## How the dark centre of a gate line responds to a change

An isolated opaque gate line is imaged at a vacuum wavelength $\lambda=$ 248 nm with numerical aperture $\mathrm{NA}=$ 0.68. Its width has been chosen as the smallest one that makes the intensity at the line centre zero. One condition is then changed while everything else, including the line width, stays as it was. Does the centre become brighter, and by how much?

The changes, each made separately from the same starting point, are:

1. The numerical aperture is raised to 0.75.
2. The numerical aperture is lowered to 0.61, an equally large step down.
3. The wavelength is shortened to 193 nm.
4. The gap above the wafer, of refractive index 1, is filled with a liquid of assumed index 1.4, and the projector is corrected for this liquid at the same NA.
5. The opaque absorber is replaced by one with an assumed intensity transmission $T=$ 0.06 and a phase shift of $\pi$ relative to the clear mask.

### Premises and conventions

The mask is thin and is lit by a coherent plane wave along the optical axis. The imaging is scalar and free of aberration and defocus, and the pupil transmits uniformly up to its edge. All lengths are given at wafer scale, so the line width $w$ is the mask width times the magnification. The line is infinitely long and varies along $x$ alone. Intensity is measured in units of the clear-field intensity.

With spatial frequency $f$ in cycles per unit length, the pupil passes $|f|\le \mathrm{NA}/\lambda$. Here $\mathrm{NA}=n\sin\theta$, where $n$ is the index in front of the wafer and $\theta$ is the largest ray angle there.

### The image of the line

The mask transmits the amplitude $1-b(x)$, where $b=1$ for $|x|<w/2$ and $b=0$ elsewhere. The constant 1 passes through the centre of the pupil unchanged. The spectrum of $b$ is

$$
B(f)=\int_{-w/2}^{w/2}e^{-2\pi i f x}\,dx=\frac{\sin(\pi f w)}{\pi f}.
$$

The pupil cuts this spectrum off at $\pm\mathrm{NA}/\lambda$. Define

$$
u=\frac{\pi\,\mathrm{NA}\,w}{\lambda},\qquad \xi=\frac{2\pi\,\mathrm{NA}\,x}{\lambda},\qquad \mathrm{Si}(u)=\int_0^u\frac{\sin t}{t}\,dt ,
$$

and let $s=f\lambda/\mathrm{NA}$ be the pupil coordinate. The image amplitude is then

$$
a(\xi)=1-\frac{2}{\pi}\int_0^1\frac{\sin(us)\cos(\xi s)}{s}\,ds
=1-\frac{1}{\pi}\left[\mathrm{Si}(u+\xi)+\mathrm{Si}(u-\xi)\right].
$$

The second form follows from writing the product of sine and cosine as half the sum of two sines. At the centre, $\xi=0$, the amplitude and intensity are

$$
A(u)=1-\frac{2}{\pi}\mathrm{Si}(u),\qquad I_0=A(u)^2 .
$$

The amplitude $A$ starts at 1 for $u=0$. Its derivative, $-(2/\pi)\sin u/u$, is negative for $0<u<\pi$, and $\mathrm{Si}(\pi)>\pi/2$. Hence $A$ crosses zero once in this interval, at the root $u_0$ of

$$
\mathrm{Si}(u_0)=\frac{\pi}{2},\qquad u_0=1.926.
$$

The smallest width with a perfectly dark centre is therefore

$$
w_0=\frac{u_0}{\pi}\frac{\lambda}{\mathrm{NA}}=0.613\,\frac{\lambda}{\mathrm{NA}} .
$$

For the starting conditions this is 224 nm.

### Prediction by reasoning

**A picture of the balance.** The centre amplitude is the clear-field wave minus the filtered wave of the line shape $b$. At $w_0$ the two cancel. At fixed width, raising the cutoff $\mathrm{NA}/\lambda$ makes the subtracted wave too strong as long as $u$ stays at or below $\pi$, and lowering the cutoff makes it too weak. Either error leaves a nonzero amplitude, and intensity is its square. No change can therefore darken the centre: it stays at zero or brightens.

**Raising and lowering NA.** The product $us$ at the pupil edge is $u$, which lies below $\pi$ at the starting point. The spectrum there is positive. A modest rise in NA adds a positive contribution to the subtracted wave, so $A$ becomes negative. A drop in NA removes a positive contribution, so $A$ becomes positive. Both changes brighten the centre.

The size follows from the slope. Since $u\,dA/du=-(2/\pi)\sin u$, a small relative change $\delta$ of $u$ gives

$$
I_0\approx\left(\frac{2}{\pi}\sin u_0\;\delta\right)^2 .
$$

The response is thus quadratic in the change: halving a small step quarters the added intensity. The two equal steps do not have quite equal effects. The function $\sin t/t$ falls throughout $0<t<\pi$, so the interval removed below $u_0$ has a larger area than the equally long interval added above it. Lowering NA must brighten the centre more than raising it.

**Shortening the wavelength.** The wavelength enters $A$ through $u$, just as NA does. A shorter wavelength raises $u$, so the sign of $A$ is the same as for a higher NA. The relative step in $u$ is larger here, and $u$ still remains below $\pi$. The centre must therefore become brighter than in the first change. Because $\sin t/t$ falls, the quadratic estimate overstates this brightening.

**Filling the gap with liquid.** The wavelength in the liquid is $\lambda/n$, while the sine of the largest angle is $\mathrm{NA}/n$. Their ratio still gives the cutoff $\mathrm{NA}/\lambda$. The predicted response is zero.

**Letting the absorber transmit.** If the line has amplitude transmission $\tau$, the mask transmits $1-(1-\tau)b$. The centre amplitude becomes

$$
A_\tau(u)=1-(1-\tau)\frac{2}{\pi}\mathrm{Si}(u).
$$

At $u_0$ the factor $(2/\pi)\mathrm{Si}(u_0)$ is 1, so $A_\tau(u_0)=\tau$. The centre intensity is $|\tau|^2=T$, whatever the phase of the absorber. This response is linear in $T$, with slope 1.

### Calculation

For NA and wavelength, the new value of $u$ at fixed width is

$$
u=u_0\,\frac{\mathrm{NA}_{\rm new}}{\mathrm{NA}}\,\frac{\lambda}{\lambda_{\rm new}} .
$$

Subtracting $A(u_0)=0$ gives the amplitude without approximation within the model:

$$
A(u)=-\frac{2}{\pi}\int_{u_0}^{u}\frac{\sin t}{t}\,dt .
$$

The last column of the table gives the smallest width that restores a dark centre under the changed condition.

| Condition | $u$ | Centre amplitude | Centre intensity | Restored dark width (nm) |
|---|---:|---:|---:|---:|
| Starting point | 1.93 | 0 | 0 | 224 |
| NA = 0.75 | 2.12 | −0.0560 | 0.00313 | 203 |
| NA = 0.61 | 1.73 | 0.0668 | 0.00446 | 249 |
| $\lambda$ = 193 nm | 2.48 | −0.128 | 0.0165 | 174 |
| Liquid, same NA | 1.93 | 0 | 0 | 224 |
| Absorber with $T$ = 0.06, phase $\pi$ | 1.93 | −0.245 | 0.06 | 163 |

For either NA step the quadratic estimate is 0.00377. The calculated intensity is below it for the rise and above it for the drop, as the falling integrand requires. For the shorter wavelength the estimate is 0.0289, compared with the calculated 0.0165.

In the liquid, the largest sine changes from 0.68 to 0.486, and the wavelength changes from 248 nm to 177 nm. The ratio is unchanged, which confirms the zero response.

### What the sign of the amplitude means for the image

Equal intensities can hide different image shapes. Differentiating the image amplitude twice at the centre gives

$$
\left.\frac{d^2a}{d\xi^2}\right|_{0}=\frac{2}{\pi}\,\frac{\sin u-u\cos u}{u^2}.
$$

The numerator is zero at $u=0$ and has derivative $u\sin u$, so it is positive for $0<u\le\pi$. The amplitude therefore has a local minimum at the centre throughout this range. Three cases follow:

- **For $u<u_0$,** the amplitude at the centre is positive, and the intensity has a local minimum that is not dark. Lowering NA produces this case.
- **For $u=u_0$,** the amplitude starts as $\xi^2$ and the intensity as $\xi^4$. The dark centre is flat.
- **For $u_0<u\le\pi$,** the amplitude at the centre is negative, and the intensity has a local maximum there. Far from the line the amplitude tends to 1, so by continuity it passes through zero on each side. The centre is a bright ripple between dark points. Raising NA and shortening the wavelength produce this case.

The ripple grows with $u$ until $u=\pi$, where $w=\lambda/\mathrm{NA}$. Under the starting optical conditions that width is 365 nm, and the centre intensity is 0.0320.

The phase-shifting absorber also gives a negative centre amplitude at $w_0$. Its curvature is that of the opaque line multiplied by $1+\sqrt T$, so its centre is a bright ripple too.

Two dark points flank a bright centre when NA is raised to 0.75 or the wavelength is shortened to 193 nm, whereas lowering NA to 0.61 leaves a single minimum above zero. The curves show the image intensity of the opaque line near its centre, with the width held at 224 nm and each condition changed separately from the starting point, $\mathrm{NA}=$ 0.68 and $\lambda=$ 248 nm. The starting curve is flat and dark at the centre.

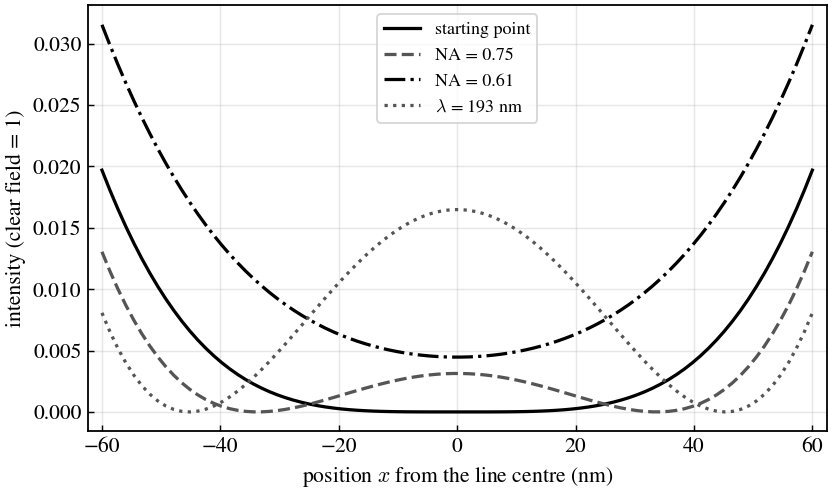

### Restoring the dark centre

For an opaque line, the dark width scales as $\lambda/\mathrm{NA}$. A rise in NA or a shorter wavelength calls for a narrower line, and a drop in NA calls for a wider one.

For the absorber with phase $\pi$, $\tau=-\sqrt T$, and the condition $A_\tau=0$ becomes

$$
\frac{2}{\pi}\mathrm{Si}(u)=\frac{1}{1+\sqrt T}.
$$

The right side is below 1, so the smallest width that gives a dark centre is less than $w_0$. Its transmitted wave helps to cancel the clear-field wave, and less width is needed.

If the same absorber had no phase shift, $\tau=+\sqrt T$ and the condition would be

$$
\frac{2}{\pi}\mathrm{Si}(u)=\frac{1}{1-\sqrt T}.
$$

The positive and negative lobes of $\sin t/t$ alternate and shrink in area, so $\mathrm{Si}(u)$ never exceeds $\mathrm{Si}(\pi)$. A solution therefore requires

$$
\sqrt T\le 1-\frac{\pi}{2\,\mathrm{Si}(\pi)},
$$

which sets an upper limit of 0.0230 on $T$. The assumed transmission exceeds this limit. With phase $\pi$ a narrower line restores the dark centre, whereas with phase zero no line width can do so.